SWEEP PERIOD AND LINEAR TRAP HYSTERESIS: LIMITS AND SCALING

1. Model and conventions

Channel: MoSe₂ with adsorbed water, on a gate oxide. The traps sit on the side of the channel away from the gate, with no field beyond them. The channel is a charge sheet at fixed potential.

V = gate voltage, measured from the middle of the sweep.
q = trapped electron charge per area, counted positive for electrons, relative to equilibrium at V = 0.
Cox = gate capacitance per area.

Charge balance: trapped electrons replace mobile ones at fixed V. Restoring the mobile charge takes an extra gate voltage q/Cox. So the threshold shift is +q/Cox.

Linear traps with one relaxation time τ, driven by the applied gate voltage:

  dq/dt = (BV − q)/τ, with B > 0 constant.

Sweep: triangular, from −A to A and back, full period T. Its rate has magnitude s = 4(A/T).

Hysteresis H = threshold shift at V = 0 on the falling branch minus that on the rising branch, in the steady cycle.

Abbreviations: β = B/Cox, u = T/(4τ).

2. Dimensional analysis

Six quantities: H and A in V; B and Cox in C/(V m²); τ and T in s. Three independent dimensions: voltage, charge per area, time. Hence three groups:

  H/A = Φ(B/Cox, T/τ).

The rate equation is linear, so q is proportional to BA. Division by Cox then gives

  H = Aβ φ(T/τ).

Two consequences before any solution:
- A, B and Cox set the height of the curve H(T), not the position of its maximum.
- If a maximum exists, it lies at T* = (pure number) × τ.

3. The scaling function

Start the clock at V = −A on the rising branch: V = −A + st for 0 ≤ t ≤ T/2. The solution is

  q(t) = B(−A + st − sτ) + K exp(−t/τ).

After half a period the drive has reversed sign. The steady solution of a linear equation does the same: q(T/2) = −q(0). This fixes

  K = 2Bsτ/(1 + exp(−2u)).

At the midpoint t = T/4 the exponential is exp(−u), and

  q_rising = −Bsτ + 2Bsτ exp(−u)/(1 + exp(−2u)) = −Bsτ(1 − sech u).

The falling branch has the opposite sign. With sτ = A/u:

  H = 2Aβ g(u), g(u) = (1 − sech u)/u.

4. Fast sweep, u → 0

Series: sech u = 1 − u²/2 + 5u⁴/24 − … Therefore

  H = Aβu (1 − 5u²/12 + …), leading term AβT/(4τ).

Direct check of the leading term: q stays near zero, so dq/dt ≈ BV/τ. Between the rising and the falling midpoint the area under V(t) is AT/4. The charge gained is BAT/(4τ), which gives the same H.

5. Slow sweep, u → ∞

Here sech u = 2 exp(−u) + …, so

  H = (2Aβ/u)(1 − 2 exp(−u) + …), leading term 8βAτ/T = 2βsτ.

Meaning: q follows BV with a delay τ. Each branch is displaced by Bsτ, in opposite directions. The correction is exponentially small because it is the remaining memory of the last turning point.

6. Both laws are upper bounds

Slow law: sech u > 0, so H < 2Aβ/u.

Fast law: let f = 1 − sech u and y = sech u. Then f″ = 2y³ − y, and

  1 − f″ = (1 − y)(1 + 2y + 2y²) > 0 for u > 0.

Since f(0) = f′(0) = 0, two integrations give f < u²/2, hence H < Aβu.

The two bounds cross where u = 2/u:

  u_c = √2, T_c = 4√2 τ = 5.66 τ.

At the crossing the true H is a fraction 1 − sech √2 = 0.541 of the common bound √2 Aβ.

7. The maximum

Differentiate and use (cosh u − 1)/tanh u = sinh u − tanh(u/2):

  g′(u) = (sech u tanh u/u²) [u − k(u)], k(u) = sinh u − tanh(u/2).

For u > 0,

  k″ = sinh u + ½ sech²(u/2) tanh(u/2) > 0.

Also k(0) = 0 and k′(0) = 1/2. So k starts below the line u, is convex, and grows exponentially. It meets the line once at positive u. There g′ changes from positive to negative: one maximum, and it is global.

Root of sinh u − tanh(u/2) = u:

  u* = 1.506
  T* = 4u*τ = 6.02 τ
  H* = 2Aβ sech u* tanh u* = 0.767 Aβ.

The second form of H* follows from g′ = 0, which is f = u f′. The peak lies at a slightly longer period than the crossing of the two laws.

8. Width of the peak

Expand in the logarithm of the period. With f = u f′ at the peak,

  ln(H/H*) = −(κ/2) [ln(T/T*)]² + …
  κ = u*(1 − 2 sech² u*)/tanh u* = 1.07.

Values from the full function:
- T = T*/2: H/H* = 0.794
- T = 2T*: H/H* = 0.781
- H = H*/2 at T = 1.64 τ and at T = 20.6 τ

9. Where each law holds to one tenth

Slow law: its relative excess over H, measured in units of the law itself, is sech u. This equals 1/10 at u = arcosh 10, or T = 12.0 τ, and falls for longer periods.

Fast law: the ratio of H to the law is 2g/u. Convexity with k′(0) = 1/2 gives k > u/2. That is the condition for g/u to decrease with u. The ratio therefore passes 9/10 once, at T = 2.06 τ.

Three regions follow:
- T < 2.06 τ: H rises as T.
- Between the two limits: use the full g(u).
- T > 12.0 τ: H falls as 1/T.

10. Each parameter in turn

Period T, with A, β, τ fixed. Small T: H ∝ T. Large T: H ∝ 1/T. Corrections as in sections 4 and 5.

Relaxation time τ, with A, β, T fixed. Small τ is the slow regime:

  H = (8βAτ/T)[1 − 2 exp(−T/(4τ)) + …].

Large τ is the fast regime:

  H = (AβT/(4τ))[1 − (5/12)(T/(4τ))² + …].

The maximum is at τ = T/(4u*).

Trap response B. H ∝ B at every B, without correction, within the linear model.

Capacitance Cox. H ∝ 1/Cox at fixed B. For an oxide of thickness d and fixed permittivity, Cox ∝ 1/d, so H ∝ d at fixed A and H ∝ d² at fixed A/d. If B itself scales as Cox, β is constant and H does not depend on d at fixed A.

Amplitude A, with T fixed. H ∝ A at every A, without correction.

Amplitude A, with the rate s fixed. Now T = 4(A/s) changes too, and u = A/(sτ):

  H = 2βsτ [1 − sech(A/(sτ))].

  Small A: H = (βA²/(sτ))[1 − 5A²/(12s²τ²) + …].
  Large A: H = 2βsτ [1 − 2 exp(−A/(sτ)) + …].

This form rises steadily with A and saturates. It has no maximum. The crossover amplitude is A_c = √2 sτ. The statement "H has a maximum" thus depends on what is held fixed.

Rate s, with A fixed. Since s = 4(A/T), the maximum returns, at s* = A/(u*τ).

11. Parameters from the two limits

Let P = H/T in the fast limit and R = HT in the slow limit. Then

  P = Aβ/(4τ), R = 8βAτ
  R/P = 32τ², PR = 2A²β².

So τ = √(R/(32P)) and β = √(PR/2)/A. The peak itself need not be located.

12. Approach to the steady cycle

A deviation from the steady solution obeys the equation without drive and decays as exp(−t/τ). One period multiplies it by exp(−T/τ). At T = T* this factor is 0.00242. Reduction to one hundredth takes the time τ ln 100 for any T. The number of periods needed is (τ/T) ln 100, which grows as 1/T for fast sweeps.

13. Numbers for the MoSe₂ channel

Given: τ = 30 s, A = 20 V.
Assumed for the model: relative permittivity 4 and thickness 100 nm of the gate oxide; trap response B/e = 2 × 10¹⁰ electrons per V and cm², with e the elementary charge.

Then Cox = ε₀ε_r/d and β = 0.0905. All voltages H below are results of this model.

Peak:
- period T* = 181 s
- sweep rate s* = 0.443 V/s
- hysteresis H* = 1.39 V

Crossing of the two laws: T_c = 170 s.
Fast law within one tenth: T < 61.9 s.
Slow law within one tenth: T > 359 s.
Half height: T = 49.2 s and T = 619 s.
Start-up deviation down to one hundredth: 138 s.

Full function against the two leading laws:

T = 10 s: H = 0.150 V; fast law 0.151 V; slow law 43.4 V
T = 60 s: H = 0.819 V; fast law 0.905 V; slow law 7.24 V
T = 600 s: H = 0.714 V; fast law 9.05 V; slow law 0.724 V
T = 3000 s: H = 0.145 V; fast law 45.2 V; slow law 0.145 V

In each line H lies below the smaller of the two laws, as section 6 requires.

Period T, with A = 20 V, τ = 30 s and β = 0.0905 fixed: the plot shows H from the full function and the two leading laws, on logarithmic axes. H follows the fast law at short periods and the slow law at long ones, and stays below both. Its rounded maximum, at the marked period T* = 181 s, lies slightly to the right of the crossing of the two laws.

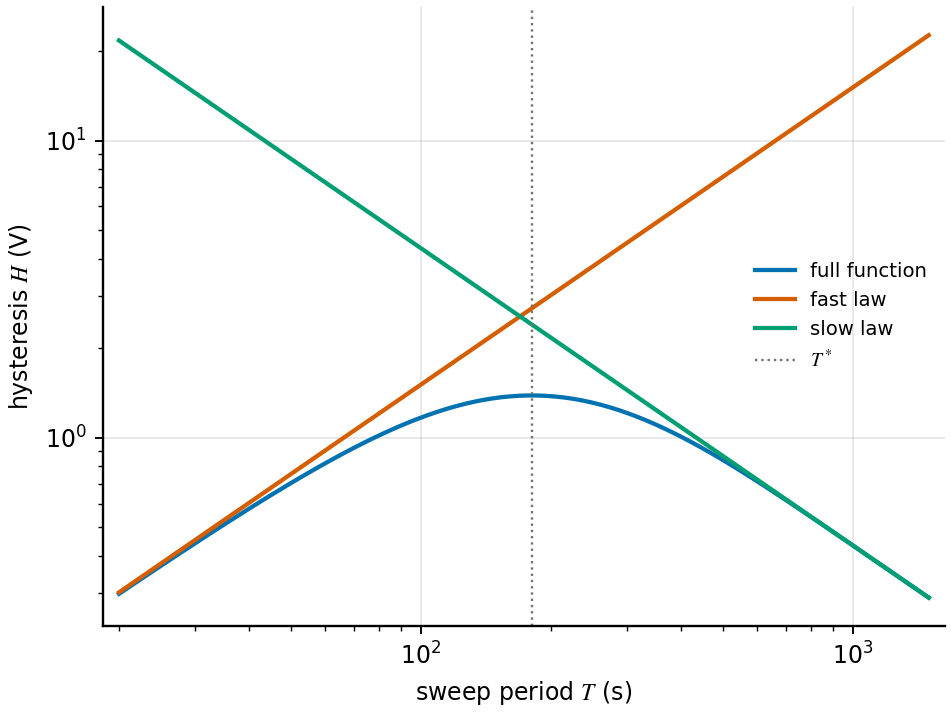

Fixed rate: take s = 0.5 V/s. The crossover amplitude is 21.2 V and the saturation value 2βsτ is 2.71 V. The amplitude A = 20 V lies below the crossover and gives H = 1.38 V.

Trapped charge per surface cell: at the peak, the falling and rising branches differ at V = 0 by

  Δn = 2(B/e)A g(u*) = 3.07 × 10¹¹ electrons per cm².

Take the channel surface parallel to the layers of the 2H crystal, with the bulk in-plane lattice constant a = 3.289 Å (compiled value at 300 K, arXiv:1605.07067). The hexagonal cell has area (√3/2)a² = 9.37 Å². The difference Δn is then one electron per 3480 surface cells.

14. Summary

  H = 2A(B/Cox)(1 − sech u)/u, u = T/(4τ)
  Fast: H → A(B/Cox)T/(4τ)
  Slow: H → 8(B/Cox)Aτ/T
  Crossing: T_c = 4√2 τ
  Peak: T* = 6.02 τ, H* = 0.767 A B/Cox

Premises: linear response to the applied gate voltage, one relaxation time, steady triangular sweep, reading at the middle of the sweep.